## Core-polarisation and orbital relaxation in cubic d bands

### 1. Premises and conventions

SI units are used, and the hyperfine fields $H$ are magnetic inductions in tesla. The angular momenta $\mathbf I$, $\mathbf l$ and $\mathbf s$ are in units of $\hbar$. The nuclear moment is $\gamma_n\hbar\mathbf I$ and the electron moment is $-\mu_B(\mathbf l+2\mathbf s)$. Densities of states are counted **per atom and per spin direction**.

**P1.** The crystal has $\mathcal N$ atoms, one per primitive cell, each at a site of full cubic symmetry $O_h$. The nuclear spin is $I=1/2$.

**P2.** The electrons are independent, have spin-degenerate bands and have no spin–orbit coupling. Each atom carries one s orbital and five d orbitals, and the d orbitals share one radial function. With these orthonormal orbitals $|a,\mathbf R\rangle$, a Bloch state of energy $\varepsilon_\kappa$ is

$$|\kappa\sigma\rangle=\mathcal N^{-1/2}\sum_{\mathbf R,a}e^{i\mathbf k\cdot\mathbf R}\,c_a(\kappa)\,|a,\mathbf R\rangle|\sigma\rangle ,$$

where $\kappa$ stands for the band index and $\mathbf k$, and $\sigma$ for the spin.

**P3.** The hyperfine coupling is restricted to the orbitals of the nucleus's own atom, at $\mathbf R=0$. The radial integral of $r^{-3}$ between the s and d functions is set to zero.

**P4.** Exchange with a d electron polarises the closed s shells. Their contact field is taken to be isotropic, proportional to the d spin and the same for all five orbitals. It defines the core-polarisation field $H_{\rm cp}$, which may have either sign.

**P5.** Fermi's golden rule applies, and the electrons stay in equilibrium at temperature $T$. A static field $B_0$ along $z$ gives the nuclear levels $-\hbar\omega m$, with $\omega=\gamma_nB_0$ and $\hbar|\omega|\ll k_BT$. The electron states are taken at zero field. Their densities of states are constant over an interval about $E_F$ that is wide compared with $k_BT$.

Write the field of one electron at the nucleus as $-\mathbf b$. By P3 and P4 the coupling is

$$\mathcal H=\gamma_n\hbar\,\mathbf I\cdot\mathbf b,\qquad \mathbf b=2H_s\,\mathbf s\,P_s+2H_{\rm cp}\,\mathbf s\,P_d+H_{\rm orb}\,P_d\,(\mathbf l+\mathsf D\cdot\mathbf s)\,P_d . \tag{1}$$

Here $P_s$ and $P_d$ project on the s and d orbitals of the atom, and $D_{ij}=3x_ix_j/r^2-\delta_{ij}$. The four terms are the contact, core-polarisation, orbital and spin-dipolar couplings. The Fermi contact formula and the fields of an orbiting charge and a point dipole give

$$H_s=\tfrac23\mu_0\mu_B|\varphi_s(0)|^2,\qquad H_{\rm orb}=\frac{\mu_0}{4\pi}\,2\mu_B\langle r^{-3}\rangle ,$$

where $\varphi_s$ is the s orbital and the average is over the d radial function. In Gaussian units the second definition reads $H_{\rm orb}=2\mu_B\langle r^{-3}\rangle$.

### 2. The rate as an on-site trace

With $b_\pm=b_x\pm ib_y$, the coupling contains $\mathbf I\cdot\mathbf b=I_zb_z+\tfrac12(I_+b_-+I_-b_+)$. The flip $m=+\tfrac12\to-\tfrac12$ scatters an electron from a state $\alpha=(\kappa,\sigma)$ to a state $\beta$, at the total rate

$$W=\frac{2\pi}{\hbar}\Big(\frac{\gamma_n\hbar}{2}\Big)^2\sum_{\alpha\beta}|\langle\beta|b_+|\alpha\rangle|^2F(\varepsilon_\alpha)[1-F(\varepsilon_\beta)]\,\delta(\varepsilon_\beta-\varepsilon_\alpha-\Delta).$$

Here $F$ is the Fermi function and $\Delta=-\hbar\omega$ is the energy given to the electron. The reverse flip has $b_-$ and $\Delta=+\hbar\omega$.

Define the on-site density-of-states matrix, which acts as the unit matrix on spin:

$$\rho_{ab}(E)=\frac1{\mathcal N}\sum_\kappa c_a(\kappa)\,c_b^*(\kappa)\,\delta(E-\varepsilon_\kappa).$$

By P3, each matrix element of $b_+$ is $1/\mathcal N$ times an atomic matrix element contracted with the coefficients $c^*$ of the final state and $c$ of the initial state. The sums over the two states therefore separate:

$$\sum_{\alpha\beta}|\langle\beta|b_+|\alpha\rangle|^2\,\delta(E-\varepsilon_\alpha)\,\delta(E'-\varepsilon_\beta)={\rm Tr}\,[\rho(E')\,b_+\,\rho(E)\,b_-].$$

The trace runs over the twelve spin-orbitals of one atom. By P5 both matrices may be replaced by $\rho\equiv\rho(E_F)$.

The remaining energy integral follows from the identity

$$F(E)[1-F(E+\Delta)]=\frac{F(E)-F(E+\Delta)}{1-e^{-\Delta/k_BT}} .$$

The numerator integrates to $\Delta$, so

$$\int F(E)[1-F(E+\Delta)]\,dE=\frac{\Delta}{1-e^{-\Delta/k_BT}}\;\longrightarrow\;k_BT\qquad(|\Delta|\ll k_BT).$$

In this limit both flips have the rate $W=\tfrac\pi2\hbar\gamma_n^2k_BT\,{\rm Tr}(\rho b_+\rho b_-)$. The population difference of two levels relaxes at the sum of the two rates, so $1/T_1=2W$. The mixed $xy$ terms cancel by the cyclic property of the trace, which leaves

$$\frac1{T_1T}=2\pi k_B\hbar\gamma_n^2\,(G_{xx}+G_{yy}),\qquad G_{ij}=\tfrac12{\rm Tr}(\rho\,b_i\,\rho\,b_j). \tag{2}$$

### 3. Use of cubic symmetry

Refer the d orbitals to the cube axes and normalise them to unit mean square on the unit sphere. The $t_{2g}$ orbitals are

$$\phi_1=\sqrt{15}\,yz,\qquad\phi_2=\sqrt{15}\,zx,\qquad\phi_3=\sqrt{15}\,xy,$$

and the $e_g$ orbitals are

$$\phi_4=\tfrac{\sqrt{15}}2(x^2-y^2),\qquad\phi_5=\tfrac{\sqrt5}2(3z^2-1).$$

Each operation of $O_h$ maps the space of Bloch states of a given energy onto itself, so $\rho$ commutes with it. The s, $t_{2g}$ and $e_g$ orbitals carry three inequivalent irreducible representations. By Schur's lemma, $\rho$ has no elements between these sets and is a multiple of the unit matrix within each. This holds even when individual Bloch states mix s and d orbitals.

Let $N_s$ and $N_d$ be the s and total d densities of states at $E_F$, and let $f$ be the $t_{2g}$ fraction of $N_d$. The diagonal elements of $\rho$ are then $N_s$ and $N_dn_a$, with

$$n_1=n_2=n_3=u=\frac f3,\qquad n_4=n_5=v=\frac{1-f}2 . \tag{3}$$

Under a cubic rotation of orbit and spin together, $\rho$ is invariant and $\mathbf b$ transforms as a vector. Hence $G_{ij}$ is a second-rank tensor with cubic symmetry, which means $G_{ij}=G\,\delta_{ij}$. The rate is thus independent of the direction of $B_0$, and we may evaluate $G$ with $z$ along a cube axis:

$$\frac1{T_1T}=4\pi k_B\hbar\gamma_n^2\,G,\qquad G=\tfrac12{\rm Tr}(\rho\,b_z\,\rho\,b_z). \tag{4}$$

Inserting (1) gives four squared terms and six cross terms. The spin traces needed are ${\rm tr}\,1=2$, ${\rm tr}\,s_i=0$ and ${\rm tr}\,s_is_j=\tfrac12\delta_{ij}$.

### 4. Contact and core-polarisation terms

For both terms the spin factor is $\tfrac12{\rm tr}(2s_z)^2=1$. The contact term involves a single orbital, so

$$G_s=(N_sH_s)^2 .$$

The core-polarisation operator is the unit matrix in the d shell, so it connects each orbital to itself. Thus

$$G_{\rm cp}=q\,(N_dH_{\rm cp})^2,\qquad q=\sum_an_a^2=3u^2+2v^2=\frac{f^2}3+\frac{(1-f)^2}2 . \tag{5}$$

### 5. Orbital term

The orbital operator does not act on spin, so the spin factor is $\tfrac12{\rm tr}\,1=1$ and

$$G_{\rm orb}=p\,(N_dH_{\rm orb})^2,\qquad p=\sum_{ab}n_an_b\,|\langle a|l_z|b\rangle|^2 .$$

Applying $l_z=-i(x\partial_y-y\partial_x)$ to the five orbitals gives

$$l_z\phi_1=-i\phi_2,\quad l_z\phi_2=i\phi_1,\quad l_z\phi_3=-2i\phi_4,\quad l_z\phi_4=2i\phi_3,\quad l_z\phi_5=0 .$$

The pair $(1,2)$ lies within $t_{2g}$ and has squared element 1. The pair $(3,4)$ joins $t_{2g}$ to $e_g$ and has squared element 4. Each pair occurs twice in the sum, so

$$p=2u^2+8uv=\frac{2f^2}9+\frac{4f(1-f)}3=\frac{2f}3\Big(2-\frac{5f}3\Big). \tag{6}$$

### 6. Spin-dipolar term

The dipolar part of $b_z$ is $H_{\rm orb}\sum_jD_{zj}s_j$. The spin trace removes products with different $j$, leaving

$$G_{\rm dip}=p_{\rm dip}(N_dH_{\rm orb})^2,\qquad p_{\rm dip}=\frac14\sum_jS_j,\qquad S_j=\sum_{ab}n_an_b\,|\langle a|D_{zj}|b\rangle|^2 .$$

The matrix elements follow from the averages over the unit sphere,

$$\overline{x^{2i}y^{2j}z^{2k}}=\frac{(2i-1)!!\,(2j-1)!!\,(2k-1)!!}{(2i+2j+2k+1)!!},$$

with $(-1)!!=1$. Averages containing an odd power vanish.

The operator $D_{zz}=3z^2-1$ is diagonal, with the elements

$$\langle a|D_{zz}|a\rangle=\tfrac27,\ \tfrac27,\ -\tfrac47,\ -\tfrac47,\ \tfrac47\qquad(a=1,\dots,5). \tag{7}$$

These give $S_z=(24u^2+32v^2)/49$. The non-zero elements of $D_{zx}=3zx$ are

$$\langle3|D_{zx}|1\rangle=45\,\overline{x^2y^2z^2}=\tfrac37,\qquad\langle4|D_{zx}|2\rangle=\tfrac37,\qquad\langle5|D_{zx}|2\rangle=\tfrac{\sqrt3}7,$$

together with their transposes. These give $S_x=(18u^2+24uv)/49$, and the fourfold rotation about $z$ gives $S_y=S_x$. Adding the three sums,

$$p_{\rm dip}=\frac{15u^2+12uv+8v^2}{49}=\frac{5f^2-6f+6}{147}. \tag{8}$$

### 7. The six cross terms vanish

- **Contact with each of the three d terms.** The contact operator acts in the s block and the others act in the d block. Since $\rho$ has no s–d elements, these three traces are zero.
- **Orbital with core polarisation, and orbital with dipolar.** Each product contains a single spin operator, whose trace is zero.
- **Core polarisation with dipolar.** The spin trace selects $j=z$. By (7) the orbital trace is then proportional to

$$\sum_an_a^2\langle a|D_{zz}|a\rangle=u^2\big(\tfrac27+\tfrac27-\tfrac47\big)+v^2\big(-\tfrac47+\tfrac47\big)=0 .$$

### 8. Result

Under premises P1–P5, equation (4) becomes

$$\boxed{\;\frac1{T_1T}=4\pi k_B\hbar\gamma_n^2\Big[(N_sH_s)^2+q\,(N_dH_{\rm cp})^2+(p+p_{\rm dip})(N_dH_{\rm orb})^2\Big]\;} \tag{9}$$

with $q$, $p$ and $p_{\rm dip}$ given by (5), (6) and (8). The rates of the four channels add, and the sign of $H_{\rm cp}$ drops out.

Completing the squares gives

$$q=\tfrac15+\tfrac56\big(f-\tfrac35\big)^2,\qquad p=\tfrac25-\tfrac{10}9\big(f-\tfrac35\big)^2,\qquad p_{\rm dip}=\tfrac1{35}+\tfrac5{147}\big(f-\tfrac35\big)^2 .$$

At $f=3/5$ the five orbitals have equal weight. There $q$ has its minimum $1/5$, $p$ has its maximum $2/5$, and the ratio $p_{\rm dip}/p$ has its minimum $1/14$.

For pure $e_g$ character ($f=0$) the orbital term vanishes while the dipolar term remains. The two are equal where $505f^2-606f+18=0$, which in the range $0\le f\le1$ means $f=$ 0.0305. Above this value the dipolar term is the smaller one.

Compared with the core-polarisation weight $q$ and the orbital weight $p$, the dipolar weight $p_{\rm dip}$ is small and almost flat, staying between 0.029 and 0.041 from pure $e_g$ to pure $t_{2g}$ character. The figure shows all three against $f$, the only parameter on which they depend. The weights $q$ and $p$ curve in opposite directions about $f=3/5$, so that $p$ is the larger for $f$ between 0.28 and 0.92, while $q$ is the larger when either set of orbitals dominates.

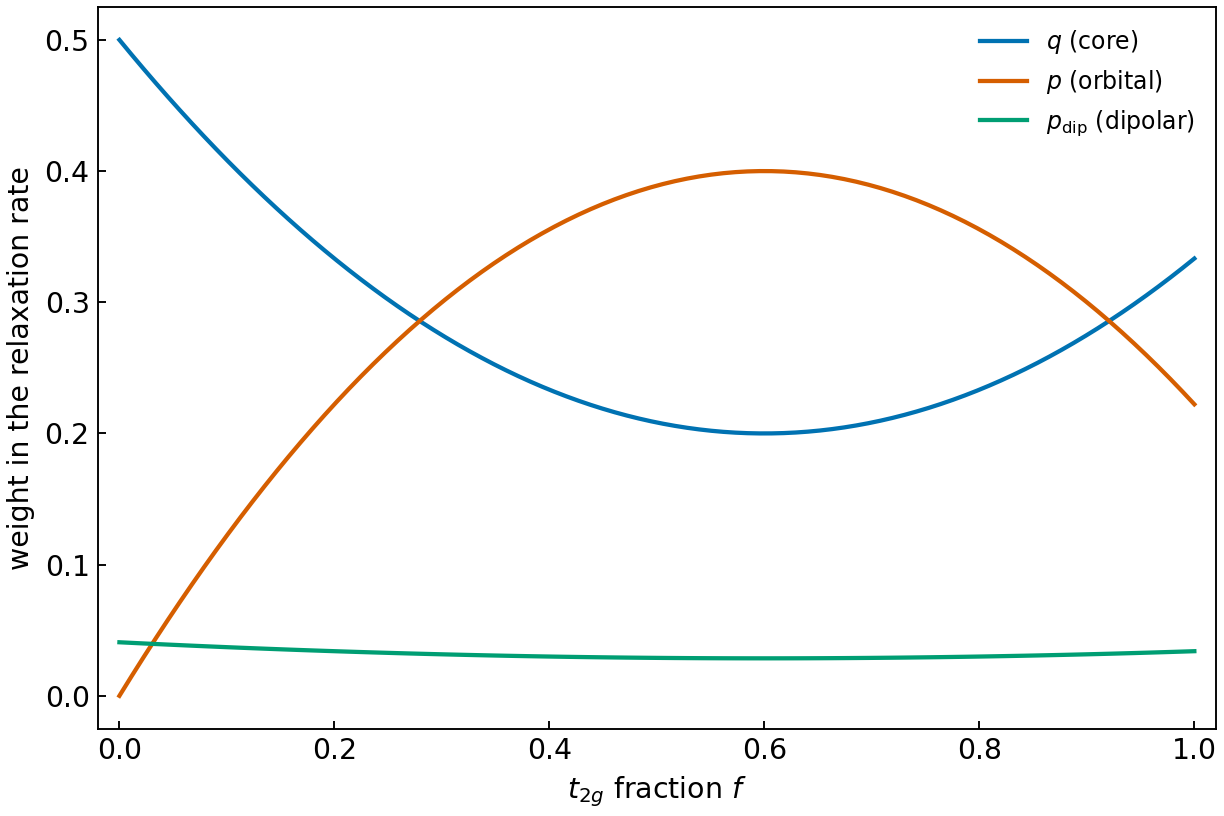

### 9. Numerical illustration: a model of $^{195}$Pt in platinum

Represent platinum by a model face-centred cubic metal that obeys P1–P5. All parameters in the table are assumed round values, so the results belong to the model.

| Parameter | Assumed value |
|---|---|
| $\gamma_n/2\pi$ | 9 MHz/T |
| $N_s$ | 0.1 eV⁻¹ |
| $N_d$ | 0.8 eV⁻¹ |
| $f$ | 0.8 |
| $H_s$ | 1000 T |
| $H_{\rm cp}$ | −100 T |
| $\langle r^{-3}\rangle a_0^3$, with $a_0$ the Bohr radius | 10 |

The orbital field is $H_{\rm orb}=$ 125 T. The prefactor in (9) is $4\pi k_B\hbar\gamma_n^2=$ 0.00228 eV² T⁻² s⁻¹ K⁻¹. Each contribution is this prefactor times the weight times $(NH)^2$:

| Channel | $NH$ (T/eV) | Weight | $1/(T_1T)$ (s⁻¹ K⁻¹) | Share (%) |
|---|---|---|---|---|
| Contact | 100 | 1 | 22.8 | 65.1 |
| Core polarisation | −80 | 0.233 | 3.40 | 9.7 |
| Orbital | 100 | 0.356 | 8.13 | 23.2 |
| Spin-dipolar | 100 | 0.0299 | 0.684 | 2.0 |

In this model the orbital rate is 2.39 times the core-polarisation rate, and the dipolar rate is 8.4 % of the orbital rate. The sum is $1/(T_1T)=$ 35.0 s⁻¹ K⁻¹, or $T_1T=$ 28.6 ms K.

At $T=$ 20 K and $B_0=$ 5 T, the ratio $\hbar\omega/k_BT$ is 1.08 × 10⁻⁴, which meets the condition in P5. The relaxation time of the model is then $T_1=$ **1.43 ms**.